# Appendix: The Kanazawa–Gordon relation from a single shear mode

For a light load, a crystal plate vibrating in thickness shear, with a deep, non-slipping Newtonian liquid on one face, obeys to leading order the Kanazawa–Gordon relation

$$
\Delta f_n=-f_0^{3/2}\sqrt{\frac{n\,\rho\,\eta}{\pi\,\rho_q\,\mu_q}},\qquad \Delta\Gamma_n=-\Delta f_n . \tag{A1}
$$

Here $f_0$ is the fundamental frequency of the bare plate and $n$ is the mode number. The liquid has density $\rho$ and viscosity $\eta$, the crystal density $\rho_q$ and shear modulus $\mu_q$. $\Delta f_n$ is the frequency shift on immersion and $\Delta\Gamma_n$ the increase of the half-bandwidth. One mode and one complex load suffice to produce both equations without remainder. The solution is then compared with that of the full plate.

## A.1 System and conventions

The system is a model shear resonator whose face carries a copper electrode in a copper-plating bath for chip wiring. No current flows at first, and the mass of the electrode is left out. The plate is lossless, both of its faces are free when it is dry, and piezoelectric stiffening is left out. The bath is Newtonian, does not slip at the face, and fills the half-space above it.

Time dependence is $e^{i\omega t}$ with $\omega=2\pi f$. A complex resonance frequency is written $f+i\Gamma$, so that a free vibration decays as $e^{-2\pi\Gamma t}$ for $\Gamma>0$. An impedance is the amplitude of tangential traction divided by that of the face velocity. The drive is a tangential traction applied at the wet face.

The plate has thickness $d$, shear-wave speed $c=\sqrt{\mu_q/\rho_q}$, wave impedance $Z_q=\sqrt{\rho_q\mu_q}$ and mass per area $m=\rho_q d$. Its bare resonances are $f_n=nf_0$ with $f_0=c/(2d)$, hence $m=Z_q/(2f_0)$.

## A.2 The load

At distance $z$ from the face the liquid velocity $v(z)$ obeys

$$
i\omega\rho\,v=\eta\,\frac{d^2v}{dz^2}.
$$

The solution that vanishes far from the face is

$$
v(z)=v(0)\,e^{-(1+i)z/\delta},\qquad \delta=\sqrt{\frac{2\eta}{\omega\rho}}=\sqrt{\frac{\eta}{\pi f\rho}} .
$$

The traction needed to move the liquid is $-\eta\,dv/dz$ at $z=0$. The load impedance is therefore

$$
Z_L(\omega)=(1+i)\,\frac{\eta}{\delta}=(1+i)\sqrt{\frac{\omega\rho\eta}{2}} . \tag{A2}
$$

Its resistance and reactance are equal at every frequency. This equality is the source of the equal shift and broadening in (A1).

## A.3 One mode

Let the plate move in its $n$th free mode,

$$
u(y,t)=(-1)^n q(t)\cos\frac{n\pi y}{d},\qquad 0<y<d,
$$

with the liquid at $y=d$, so that $q$ is the displacement of the wet face. The mean of $\cos^2$ over the plate is $1/2$, and so is that of $\sin^2$. The kinetic and elastic energies per area are thus $m\dot q^2/4$ and $m\omega_n^2q^2/4$, with $\omega_n=2\pi nf_0$. For an applied traction $\tau$, Lagrange's equation in the frequency domain gives

$$
\frac{\tau}{i\omega q}=\frac{im}{2}\left(\omega-\frac{\omega_n^2}{\omega}\right)+Z_L(\omega).
$$

The minimal model keeps the linear term of the bracket about $\omega_n$, which is $2(\omega-\omega_n)$, and takes the load at $\omega_n$. With $R_n=\sqrt{\omega_n\rho\eta/2}$ its impedance is

$$
Z_1(\omega)=im(\omega-\omega_n)+(1+i)R_n . \tag{A3}
$$

**Free vibration.** Without drive, $Z_1=0$, which gives

$$
\omega-\omega_n=\frac{i(1+i)R_n}{m}=(-1+i)\frac{R_n}{m}.
$$

The real part is negative and the imaginary part is equally large and positive. Division by $2\pi$ yields

$$
\Delta f_n=-\frac{R_n}{2\pi m},\qquad \Delta\Gamma_n=+\frac{R_n}{2\pi m}.
$$

Inserting $R_n=\sqrt{\pi nf_0\rho\eta}$ and $m=\sqrt{\rho_q\mu_q}/(2f_0)$ gives (A1), with no further expansion.

**Driven vibration.** The conductance of the model is

$$
\operatorname{Re}\frac{1}{Z_1}=\frac{R_n}{R_n^2+\left[m(\omega-\omega_n)+R_n\right]^2}.
$$

It peaks at $\omega=\omega_n-R_n/m$. It falls to half its peak at $\omega=\omega_n$ and at $\omega=\omega_n-2R_n/m$. Immersion thus moves the peak down by one half-width, and the upper half-height point lies at the dry resonance. At that point the phase of $Z_1$ is $\pi/4$; at the peak it is zero, and at the lower half-height point it is $-\pi/4$.

Which point of the resonance curve stays in place when the viscosity of the bath changes? The conductance of the minimal model, divided by its peak value, is plotted for $n=1$ at the viscosity assumed in A.4, 1.2 × 10⁻³ Pa s, and at two and four times this value, with the other parameters held as in A.4. The peak moves down and broadens as the viscosity rises, while all three curves cross half-height at the dry resonance.

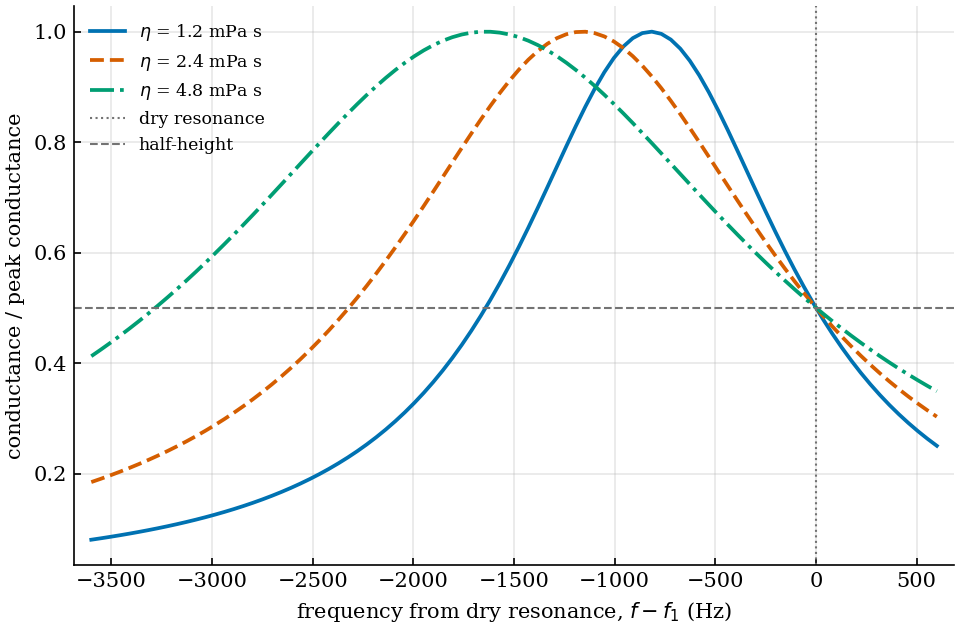

**Entrained mass.** Since $R_n/\omega_n=\rho\delta/2$, the reactance of the liquid at $\omega_n$ equals that of a rigid layer of mass per area $\rho\delta/2$. The shift can be written

$$
\frac{\Delta f_n}{f_n}=-\frac{\rho\delta}{2m},
$$

with $\delta$ taken at $f_n$. A rigid layer has no resistance, so it would give this shift without the broadening.

## A.4 Numbers

The fundamental frequency is set to 5 × 10⁶ Hz. The remaining parameters are assumed values of the model:

- crystal density 2600 kg m⁻³ and shear modulus 3 × 10¹⁰ Pa;
- bath density 1100 kg m⁻³ and viscosity 1.2 × 10⁻³ Pa s.

The plate is then 0.340 mm thick and has a mass per area of 0.883 kg m⁻². For $n=1$ the decay length is 264 nm and the entrained mass per area is 1.45 × 10⁻⁴ kg m⁻². The resistance is $R_1=$ 4550 kg m⁻² s⁻¹. Equation (A1) gives a shift of −821 Hz and an increase in half-bandwidth of 821 Hz.

## A.5 Comparison with the full plate

The full plate admits every shear wave that leaves the dry face at $y=0$ free of traction. Its displacement is proportional to $\cos(\omega y/c)$. The traction at $y=d$ divided by the velocity there is $iZ_q\tan(\omega d/c)$, and $\omega d/c=\pi f/f_0$. With the liquid at its actual frequency, the total impedance is

$$
Z(f)=iZ_q\tan\frac{\pi f}{f_0}+(1+i)\sqrt{\pi f\rho\eta}. \tag{A4}
$$

Near $f_n$ the linear term of the first part is $i\pi Z_q(f-f_n)/f_0=im(\omega-\omega_n)$. The one-mode impedance (A3) is therefore (A4) with the tangent linearised and the load held at $f_n$.

For the plate, resonance is defined by zero phase of $Z$, and the half-bandwidth by half the distance between the frequencies at which the phase is $\pi/4$ and $-\pi/4$. In the minimal model these definitions agree with peak and half-height.

The upper point requires the reactance to equal the resistance. By (A2) the two liquid terms then cancel, $\tan(\pi f/f_0)=0$, and $f=nf_0$. The upper point thus stays at the dry resonance in the full plate too.

For the resonance itself, write $f=(n-s)f_0$ with $0<s<1/2$, and let $a=\sqrt{\pi f_0\rho\eta}/Z_q$. Zero phase requires

$$
\tan\pi s=a\sqrt{n-s}.
$$

The left side rises from zero without bound while the right side falls, so there is one solution. The minimal model gives $s_n=a\sqrt n/\pi$ instead. Eliminating $a$ yields the ratio of the two shifts,

$$
\frac{s}{s_n}=C_n(s),\qquad C_n(s)=\frac{\pi s}{\tan\pi s}\sqrt{1-\frac{s}{n}} . \tag{A5}
$$

The lower point $f=(n-s')f_0$ obeys $\tan\pi s'=2a\sqrt{n-s'}$. The half-bandwidth is $s'f_0/2$, and its ratio to the value of the minimal model is $C_n(s')$, with the same function.

Both factors of $C_n$ are below one and decrease with $s$, and $s'>s$. The plate therefore has a slightly smaller shift than (A1), and a half-bandwidth smaller still. For small $s$,

$$
C_n(s)=1-\frac{s}{2n}+O(s^2).
$$

As $a\to0$ at fixed $n$, both $s$ and $s'$ vanish and both ratios tend to one. This is the general statement: (A1) is the leading term of the plate's response for a light load, and the minimal model consists of that term alone.

The table gives both solutions for the assumed parameters. Frequencies are in Hz and the decay length, taken at $f_n$, is in nm.

| $n$ | $\delta$ | $\Delta f_n$, one mode | $\Delta f_n$, plate | $\Delta\Gamma_n$, one mode | $\Delta\Gamma_n$, plate |
|---|---|---|---|---|---|
| 1 | 264 | -820.58 | -820.51 | 820.58 | 820.44 |
| 3 | 152 | -1421.28 | -1421.21 | 1421.28 | 1421.15 |
| 5 | 118 | -1834.87 | -1834.80 | 1834.87 | 1834.73 |

## A.6 Separating deposited copper from the bath

Let a current now deposit a copper film of mass per area $m_f$, and then be switched off. The film is taken as rigid and moves with the face. It adds $i\omega m_f$ to the impedance. With this term also held at $\omega_n$, the minimal model gives, relative to the dry and bare plate,

$$
\Delta f_n=-nf_0\frac{m_f}{m}-\frac{R_n}{2\pi m},\qquad
\Delta\Gamma_n=\frac{R_n}{2\pi m}.
$$

The film enters the shift alone, whereas the bath enters both quantities. Their sum isolates the film:

$$
\Delta f_n+\Delta\Gamma_n=-nf_0\frac{m_f}{m}. \tag{A6}
$$

This sum is the displacement of the upper half-height point. In the full plate the point of phase $\pi/4$ obeys

$$
Z_q\tan\frac{\pi f}{f_0}+2\pi f\,m_f=0,
$$

which contains neither $\rho$ nor $\eta$. Under the premises of this appendix, the frequency of phase $\pi/4$ therefore weighs the film independently of the bath's density and viscosity.

For an assumed film of 10⁻⁴ kg m⁻² and $n=1$, the minimal model gives a total shift of −1390 Hz and a half-bandwidth of 821 Hz. Their sum is −566 Hz, the contribution of the film. The condition of phase $\pi/4$ in the full plate gives −566 Hz. The contributions also scale differently with mode number: that of the film grows as $n$, that of the bath as $\sqrt n$.